\section*{Controlled spalling: steady depth and threshold stress}

\textbf{Result.} A film of thickness $h$ and tensile stress $\sigma$ is bonded to an infinitely deep substrate. A long crack runs parallel to the interface at depth $\lambda h$ below it. Both solids are isotropic and linear elastic, in plane strain with moduli $\bar E_f,\bar E_s$. Let $\Sigma=\bar E_f/\bar E_s$ and $t=\tan\omega$. The Suo--Hutchinson angle $\omega=52.07^\circ$, given for $\Sigma=1$, is assumed to hold for every $\Sigma$. Then $K_{II}=0$ and $K_I=K_{Ic}$ require
\begin{equation}
t^2=\frac{3\lambda^2(1+\lambda)^2}{\Delta},\qquad
\Delta=\Sigma^2+\Sigma(4\lambda+6\lambda^2+4\lambda^3)+\lambda^4,
\label{eq:depth}
\end{equation}
\begin{equation}
\frac{\sigma_c\sqrt h}{K_{Ic}}=\cos\omega\,\sqrt{2(\Sigma+\lambda)} .
\label{eq:load}
\end{equation}
For equal moduli,
\begin{equation}
\lambda_1=\frac{t}{\sqrt3-t}=2.86,\qquad \sigma_c\sqrt h=1.71\,K_{Ic}.
\end{equation}

\textbf{Scaling.} With $\omega$ fixed, the dimensionless depth and threshold depend on $\Sigma$ alone. Hence depth scales as $h$ and $\sigma_c$ as $h^{-1/2}$. At fixed $\sigma$, the load crossover is the thickness $h_c$ at which $\sigma_c=\sigma$; $K_I/K_{Ic}=(h/h_c)^{1/2}$ is below one for thinner films and above one for thicker films.

\textbf{Modulus regimes.}
\begin{align}
\Sigma\to0:&\quad \lambda=a\Sigma+a_2\Sigma^2+\dots, & a&=2.42, & a_2&=-3.43,\\
\Sigma\to1:&\quad \lambda=\lambda_1+s_1(\Sigma-1)+\dots, & s_1&=3.88,\\
\Sigma\to\infty:&\quad \lambda=b\Sigma+b_0+\dots, & b&=4.87, & b_0&=-2.93.
\end{align}
Equation \eqref{eq:load} converts each into a threshold. Defining the crossover by $\lambda/\Sigma=(a+b)/2$ places it at $\Sigma=2.07$.

As $\Sigma$ grows, $\lambda/\Sigma$ first dips below its small-$\Sigma$ limit $a$, then climbs through the crossover towards $b$. The curve is the full solution of \eqref{eq:depth} with $\omega=52.07^\circ$ held fixed, and the marked point is the equal-modulus depth $\lambda_1$.

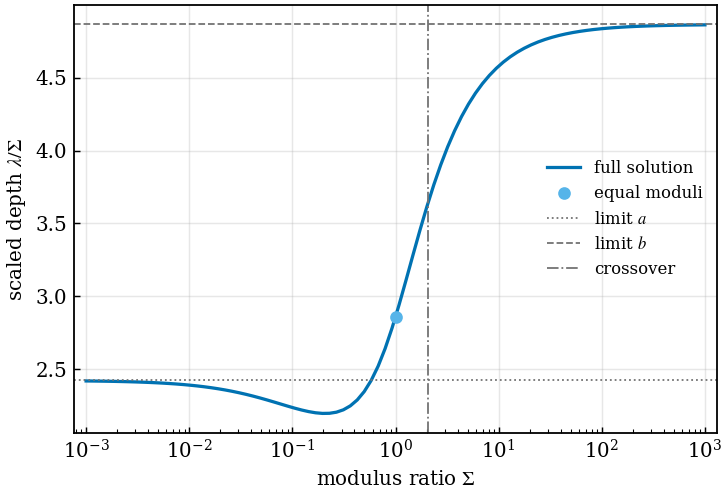

\textbf{Proof.} Releasing the film stress loads the detached bilayer with a compressive force $P=\sigma h$ through its neutral axis and an opening moment $M$. Integration over the section gives
\begin{equation}
C=\bar E_sh(\Sigma+\lambda),\quad
D=\frac{\bar E_sh^3\Delta}{12(\Sigma+\lambda)},\quad
M=\frac{Ph\lambda(1+\lambda)}{2(\Sigma+\lambda)}
\end{equation}
for stretching stiffness, bending stiffness and moment. The energy release rate is $P^2/2C+M^2/2D$. With $p=P\sqrt{\bar E_s/2C}$ and $m=M\sqrt{\bar E_s/2D}$, the Suo--Hutchinson form is
\begin{equation}
K_I=p\cos\omega+m\sin\omega,\qquad K_{II}=p\sin\omega-m\cos\omega .
\end{equation}
Setting $K_{II}=0$ gives $m/p=t$, which is \eqref{eq:depth}; then $K_I=p/\cos\omega$ gives \eqref{eq:load}.

For small $\Sigma$, the two lowest orders of \eqref{eq:depth} give
\begin{equation}
3a^2=t^2(1+4a),\qquad a_2=\frac{3a^2(t^2-a)}{3a-2t^2}.
\end{equation}
For large $\Sigma$, the two highest orders give
\begin{equation}
b=\frac{4t^2}{3-t^2},\qquad b_0=\frac{3(t^2-b)}{2t^2}.
\end{equation}
Differentiating the logarithm of \eqref{eq:depth} at $\Sigma=1$ gives
\begin{equation}
s_1=\frac{\lambda_1(1+\lambda_1)}2\left[1+\frac{1-\lambda_1^4}{(1+\lambda_1)^4}\right].
\end{equation}

\textbf{Nickel on germanium.} Each solid is modelled as isotropic with Voigt averages
\begin{equation}
B=\frac{C_{11}+2C_{12}}3,\quad G=\frac{C_{11}-C_{12}+3C_{44}}5,\quad
\bar E=\frac{4G(3B+G)}{3B+4G}.
\end{equation}
Compiled elastic constants (Ni: Blaschke; Ge: R{\aa}sander 2015) give $\bar E_f=261$ GPa, $\bar E_s=141$ GPa and $\Sigma=1.85$, below the crossover. For $h=5000$ nm and an assumed $K_{Ic}=0.6$ MPa\,m$^{1/2}$:

\begin{center}
\begin{tabular}{lccc}
Model & $\lambda$ & $\sigma_c\sqrt h/K_{Ic}$ & $\sigma_c$ (MPa)\\ \hline
Equal moduli & 2.86 & 1.71 & 458\\
Ni/Ge contrast & 6.53 & 2.52 & 675
\end{tabular}
\end{center}

At constant $\omega$, the contrast multiplies depth by 2.28 and threshold by 1.47. Raising $\omega$ by one degree at this $\Sigma$ would change $\lambda$ from 6.53 to 7.72, so the depth estimate depends on the constant-angle assumption.